\section*{Question: How do I get the hopping energy from signals on both sides of a ballistic front?}

I model a hydrogen chain as one electron on infinitely many equally spaced sites, with one orthonormal $1s$ orbital per site:
\begin{equation}
H=-\gamma\sum_n\bigl(|n+1\rangle\langle n|+|n\rangle\langle n+1|\bigr),\qquad \gamma>0 .
\end{equation}
The electron starts on site $0$. At $t=5.00$ fs, with standard error $\sigma_t=0.01$ fs, a detector records $S_n=A|c_n(t)|^2$. Here $c_n$ is the amplitude on site $n$, and the gain $A$ is the same for all sites. These readings were made for the exercise and rounded to two figures:

\begin{center}
\begin{tabular}{lcccc}
site $n$ & 10 & 11 & 26 & 30\\
\hline
$S_n$ (detector units) & $85$ & $9.6$ & $0.052$ & $0.000038$
\end{tabular}
\end{center}

Each $\ln S_n$ has an error of zero mean and standard deviation $\sigma=0.03$, rounding included, and all errors are independent. Sites 10 and 11 lie behind the front, sites 26 and 30 ahead of it. How do I find $\gamma$ and $A$ with error bars, and what does each pair of readings contribute?

\section*{Answer}

The pair ahead of the front gives a unique but coarse value of $\gamma t$. The pair behind it gives sharper values, but many of them. Debye's expansions of the Bessel function supply the formulas for both.

\subsection*{The amplitude as a contour integral}

Bloch waves $e^{ikn}$ have energy $-2\gamma\cos k$, so
\begin{equation}
c_n=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{ikn+ix\cos k}=i^nJ_n(x),\qquad x=\frac{2\gamma t}{\hbar}.
\end{equation}
The largest group velocity is $2\gamma/\hbar$ sites per unit time, which puts the front at $|n|=x$. For $n>0$ and $x>0$, Schl\"afli's integral reads
\begin{equation}
J_n(x)=\frac{1}{2\pi i}\int_{\infty-i\pi}^{\infty+i\pi}e^{\phi(w)}\,dw,\qquad \phi(w)=x\sinh w-nw .
\end{equation}
Its saddles obey $\cosh w=n/x$. We take $n$ large at fixed $n/x$ and write $w=u+iv$.

\subsection*{Ahead of the front: one real saddle}

For $x=n\,\mathrm{sech}\,\alpha$ with $\alpha>0$, the saddles are $w=\pm\alpha$. Off the real axis, the condition $\mathrm{Im}\,\phi=0$ gives
\begin{equation}
\cosh u=\frac{v\cosh\alpha}{\sin v}.
\end{equation}
The branch with $u>0$ runs from $\infty-i\pi$ through $+\alpha$ to $\infty+i\pi$, so it is the required path of steepest descent. The branch through $-\alpha$ ends at $-\infty\pm i\pi$, where the integrand grows. The end points of the contour thus select $+\alpha$.

Put $q=n\tanh\alpha=\sqrt{n^2-x^2}$. At the saddle $\phi''=\phi''''=q$ and $\phi'''=n$, so with $w=\alpha+is$,
\begin{equation}
\phi=q-n\alpha-\frac{qs^2}{2}-\frac{ins^3}{6}+\frac{qs^4}{24}+\dots
\end{equation}
Keep the quadratic term in the exponent and expand the rest. Odd powers integrate to zero. The Gaussian moments $\langle s^4\rangle=3/q^2$ and $\langle s^6\rangle=15/q^3$ give the first relative correction,
\begin{equation}
\epsilon=\frac{q}{24}\langle s^4\rangle-\frac{n^2}{72}\langle s^6\rangle=\frac{1}{8q}-\frac{5n^2}{24q^3}.
\end{equation}
The Gaussian integral itself is $\sqrt{2\pi/q}$, and therefore
\begin{equation}\label{eq:ahead}
J_n(n\,\mathrm{sech}\,\alpha)=\frac{e^{n(\tanh\alpha-\alpha)}}{\sqrt{2\pi n\tanh\alpha}}
\left[1+\frac1n\left(\frac{\coth\alpha}{8}-\frac{5\coth^3\alpha}{24}\right)+O(n^{-2})\right].
\end{equation}

\subsection*{Behind the front: a conjugate pair}

For $x=n\sec\beta$ with $0<\beta<\pi/2$, the saddles are $w=\pm i\beta$. One descent path leads from $\infty-i\pi$ through $-i\beta$ to $-\infty$, and its mirror image leads from there through $+i\beta$ to $\infty+i\pi$. Both are needed to join the end points, and their contributions are complex conjugates.

Put $p=n\tan\beta=\sqrt{x^2-n^2}$. At the upper saddle $\phi=i(p-n\beta)$ and $\phi''=ip$, so the path crosses it at the angle $\pi/4$. With the factor $1/i$ in front of the integral, this gives the phase $e^{-i\pi/4}$. Replacing $q$ by $ip$ turns $\epsilon$ into $-i\delta$, where
\begin{equation}
\delta=\frac{1}{8p}+\frac{5n^2}{24p^3}.
\end{equation}
Since $1-i\delta=e^{-i\delta}+O(n^{-2})$, the two saddles add up to
\begin{equation}\label{eq:behind}
J_n(n\sec\beta)=\sqrt{\frac{2}{\pi n\tan\beta}}\,\bigl[\cos\theta+O(n^{-2})\bigr],\qquad
\theta=n(\tan\beta-\beta)-\frac{\pi}{4}-\delta .
\end{equation}

The saddles merge at $x=n$. Near this point $q^2$ or $p^2$ approaches $2n|x-n|$, so
\begin{equation}
|\epsilon|\ \text{or}\ \delta\simeq\frac{5}{48\sqrt2}\left(\frac{n^{1/3}}{|x-n|}\right)^{3/2}.
\end{equation}
When $|x-n|$ is of order $n^{1/3}$, the corrections no longer decrease with $n$, and both expansions fail. We must therefore check $\epsilon$ and $\delta$ at the inferred $x$.

\subsection*{Inverting the readings}

Write $\ln S_n=\ln A+L_n(x)$. To the order kept in \eqref{eq:ahead} and \eqref{eq:behind},
\begin{equation}
L_n=\begin{cases}
2(q-n\alpha)-\ln(2\pi q)+2\epsilon, & x<n,\\[2pt]
\ln\dfrac{2\cos^2\theta}{\pi p}, & x>n.
\end{cases}
\end{equation}
Using $d(q-n\alpha)/dx=q/x$ and $d(p-n\beta)/dx=p/x$, the slopes $g_n=dL_n/dx$ are
\begin{equation}
g_n=\begin{cases}
\dfrac{2q}{x}+\dfrac{x}{q^2}+\dfrac{x(q^2-5n^2)}{4q^5}, & x<n,\\[8pt]
-\dfrac{x}{p^2}-2\left[\dfrac px+\dfrac{x(p^2+5n^2)}{8p^5}\right]\tan\theta, & x>n.
\end{cases}
\end{equation}
The gain cancels in a ratio of two readings:
\begin{equation}\label{eq:ratio}
\ln(S_m/S_n)=L_m(x)-L_n(x).
\end{equation}
Errors $\eta_m$ and $\eta_n$ in the logarithms shift a root of this equation by $(\eta_m-\eta_n)/(g_m-g_n)$ to first order. Its standard error is therefore
\begin{equation}\label{eq:pair}
\sigma_{\rm pair}=\frac{\sqrt2\,\sigma}{|g_m-g_n|}.
\end{equation}

\textbf{The pair ahead.} By the Bessel recurrence, $\rho_n=J_{n+1}/J_n$ obeys $\rho_n=1/[2(n+1)/x-\rho_{n+1}]$. For $0<x<n$, each stage of the resulting continued fraction lies between 0 and 1 and increases with $x$. Hence $S_{30}/S_{26}$ increases with $x$ for $x<26$ and determines it uniquely. Equations \eqref{eq:ratio} and \eqref{eq:pair} give
\begin{equation}
x_{\rm ahead}=19.94\pm0.08.
\end{equation}

\textbf{The pair behind.} Because the cosines oscillate, \eqref{eq:ratio} has many roots for $S_{11}/S_{10}$. Three consecutive ones are $19.34$, $20.01$ and $22.99$. Their distances from $x_{\rm ahead}$ are $7.8$, $0.9$ and $40$ times its standard error. This selects the middle root,
\begin{equation}
x_0=20.009\pm0.009.
\end{equation}

At $x_0$ the corrections and slopes are:

\begin{center}
\begin{tabular}{lcccc}
site $n$ & 10 & 11 & 26 & 30\\
\hline
$\delta$ (behind) or $\epsilon$ (ahead) & $0.011$ & $0.013$ & $-0.023$ & $-0.011$\\
$g_n$ & $0.33$ & $4.85$ & $1.72$ & $2.27$
\end{tabular}
\end{center}

All four corrections are below $1/30$ in magnitude. Site 11 has the largest slope because it lies near a node, with $|\tan\theta|=2.9$. The larger difference of slopes makes the pair behind the front the sharper one.

A steep zero crossing at $x_0=20.01$ shows this sharpness when the mismatch $L_m(x)-L_n(x)-\ln(S_m/S_n)$ is plotted against $x$ for each pair, with the readings held fixed. The curve for the pair behind the front also crosses zero at $19.34$ and $22.99$, because it diverges downward at a node of $J_{11}$ and upward at a node of $J_{10}$. The curve for the pair ahead rises gently and crosses only once, at $19.94$, which singles out the middle root.

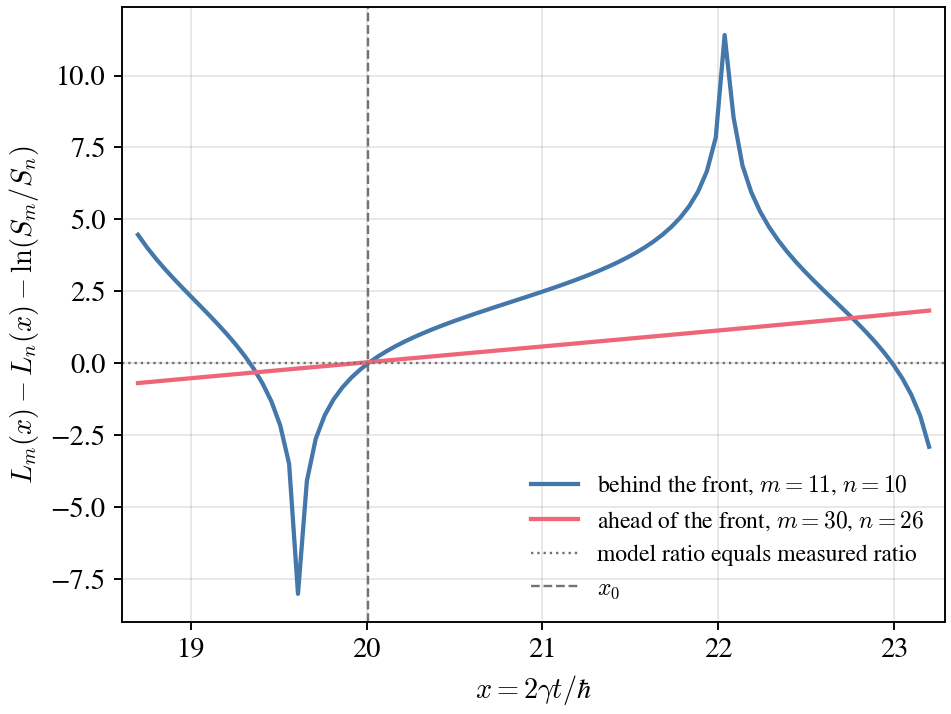

\subsection*{Joint fit and error propagation}

To use all four readings, linearise about $x_0$. With $r_n=\ln S_n-L_n(x_0)$, the model is $r_n=\ln A+g_n(x-x_0)+\eta_n$. Let a bar denote the mean over the four sites, and put $G=\sum_n(g_n-\bar g)^2$. Least squares gives
\begin{equation}
\hat x=x_0+\frac1G\sum_n(g_n-\bar g)\,r_n,\qquad \ln\hat A=\bar r-\bar g\,(\hat x-x_0).
\end{equation}
The error of $\hat x$ is $\sum_n(g_n-\bar g)\eta_n/G$. It is uncorrelated with $\bar\eta$, because $\sum_n(g_n-\bar g)=0$. It follows that
\begin{equation}
\sigma_x^2=\frac{\sigma^2}{G},\qquad
\sigma_{\ln A}^2=\sigma^2\left(\frac14+\frac{\bar g^2}{G}\right),\qquad
\mathrm{cov}(\hat x,\ln\hat A)=-\frac{\bar g\,\sigma^2}{G}.
\end{equation}
The readings yield $\hat x=20.008\pm0.009$ and $\hat A=2460$ detector units, the latter with a relative error of $2.6$\%. The correlation coefficient is $-0.81$: a larger $x$ raises the mean of the $L_n$, and a smaller gain compensates.

The squared residuals, summed and divided by $\sigma^2$, give $\chi^2=0.97$ for two degrees of freedom. Fitting with numerically evaluated Bessel functions in place of the expansions moves $\hat x$ by $3 \times 10^{-4}$, which is less than $\sigma_x$.

Finally, $\gamma=\hbar\hat x/(2t)$, and the independent errors of $\hat x$ and $t$ combine as
\begin{equation}
\left(\frac{\sigma_\gamma}{\gamma}\right)^2=\left(\frac{\sigma_x}{\hat x}\right)^2+\left(\frac{\sigma_t}{t}\right)^2 .
\end{equation}
The four readings contribute a relative error of $0.046$\% and the clock $0.20$\%, so the clock is the larger source of error. The hopping energy of the model chain is
\begin{equation}
\gamma=(1.317\pm0.003)\ \mathrm{eV}.
\end{equation}